Dirac exchange and the LDA: a wrong Fermi wavevector and its repair

The first attempt below is wrong. It miscounts spin and overstates the magnitude of the exchange energy by 26.0%.

Premises

Formulas use Hartree atomic units (ħ = m = e = 4πε₀ = 1), with lengths in bohr and energies in hartree. Electrons and a uniform neutralising background fill a periodic box whose volume V goes to infinity at fixed density. The state is one determinant of plane waves, each spin σ filling a sphere in k space.

The total density is n = n↑ + n↓ = 3/(4π rs³), which defines rs. The gas is unpolarised: n↑ = n↓ = n/2, and both spheres have radius kF. With εx the exchange energy per electron of this gas, the local density approximation (LDA) is defined by

Ex[n] = ∫ n(r) εx(n(r)) d³r.   (1)

The wrong attempt

Start from the exchange energy per electron of a filled sphere, derived below:

εx = −3kF/(4π).   (W1)

Express the radius through the density:

kF = (6π²n)^(1/3).   (W2, wrong)

Substitute, then apply (1):

εx = −(3/4)(6/π)^(1/3) n^(1/3) = −0.5773/rs,   (W3, wrong)

Ex = −0.9305 ∫ n^(4/3) d³r.   (W4, wrong)

The symptom

Count the electrons. The box has V/(2π)³ allowed wavevectors per unit volume of k space, so one sphere holds the density

nσ = (4π/3)kF³/(2π)³ = kF³/(6π²).   (2)

Inserting (W2) gives nσ = n for each spin, and a total of 2n. The spheres contain twice as many electrons as we put in.

The faulty line

The fault is (W2). Equation (2) gives kF = (6π²nσ)^(1/3), with the density of one spin, and the attempt inserted the total density instead. That substitution holds when all electrons share one spin, so (W3) describes a fully polarised gas. For the unpolarised gas, nσ = n/2 and

kF = (3π²n)^(1/3) = (9π/4)^(1/3)/rs.   (3)

The mended derivation

Exchange couples pairs of equal spin. The Coulomb interaction has the Fourier transform 4π/q², and the background removes its q = 0 term. One spin therefore contributes

Exσ/V = −(1/2) [4π/(2π)⁶] J,   J = ∫∫ d³k d³k′/|k − k′|²,   (4)

where both wavevectors lie in the sphere and the factor 1/2 counts each pair once.

At fixed separation q = |k − k′|, the allowed k fill the overlap of two spheres whose centres are q apart. This overlap consists of two caps. With s = q/(2kF) between 0 and 1, its volume is

Ω = 2π ∫ (kF² − z²) dz = (4π/3)kF³ (1 − 3s/2 + s³/2),

where z runs from q/2 to kF. The q² in the volume element 4πq² dq cancels the denominator in (4). Since dq = 2kF ds and the polynomial in s integrates to 3/8,

J = 4π · 2kF · (4π/3)kF³ · (3/8) = 4π²kF⁴.

Hence Exσ/V = −kF⁴/(8π³). Dividing by the density (2) gives −3kF/(4π) per electron for either spin, which confirms (W1). With (3) we obtain the Dirac exchange energy,

εx = −(3/4)(3/π)^(1/3) n^(1/3) = −0.4582/rs,   (5)

and (1) becomes

Ex[n] = −Cx ∫ n^(4/3) d³r,   Cx = (3/4)(3/π)^(1/3) = 0.7386.   (6)

The exchange potential is the functional derivative of (6):

vx = −(4/3)Cx n^(1/3) = −kF/π.   (7)

Why a scaling check misses the slip

For γ > 0, replace each orbital φ(r) of a determinant by γ^(3/2) φ(γr). The density becomes nγ(r) = γ³n(γr). In each exchange integral, changing variables to γr gives γ⁶ from the four orbitals, γ⁻⁶ from the two volume elements and γ from the Coulomb interaction. Thus

Ex[nγ] = γ Ex[n].

A trial functional −C ∫ n^p d³r scales as γ^(3p − 3), which forces p = 4/3 and leaves C free. Both (W4) and (6) pass this check, whereas the electron count separates them.

The size of the error

Model the conduction electrons of Na as a uniform gas with an assumed rs = 3.93, so that n = 2.65 × 10²² cm⁻³. The model gives:

Quantity | Correct | Wrong | Wrong minus correct
kF (nm⁻¹) | 9.23 | 11.63 | 2.40
εx (eV) | -3.172 | -3.997 | -0.825
vx (eV) | -4.23 | -5.33 | -1.10

Each wrong value is too large in magnitude by the factor 2^(1/3) = 1.260, independent of density. The factor multiplies the whole functional, so it also multiplies the exchange energy difference between any two given densities: subtraction does not remove it.

Does the relative error fade at high or low density? The plot shows the magnitude of εx against rs on logarithmic axes, from the correct (5) and the wrong (W3), with Na marked at rs = 3.93. Both fall as 1/rs, so the lines are parallel: the slip leaves the slope intact, which is why the scaling check misses it, and raises the magnitude by 26.0% at every density.

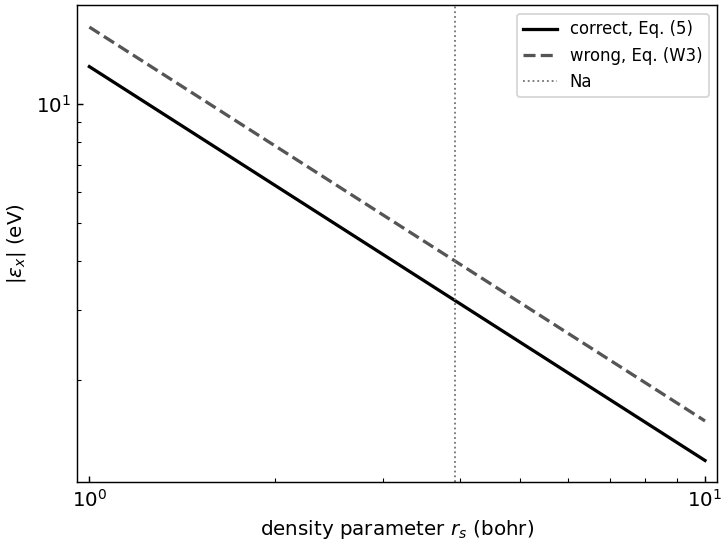

For a model doped semiconductor, take one isotropic conduction valley with an assumed electron density of 10¹⁹ cm⁻³ and an assumed relative permittivity of 12, which divides the Coulomb interaction and hence εx. The correct εx is −19.1 meV, and the slip gives −24.1 meV, again 26.0% too large in magnitude.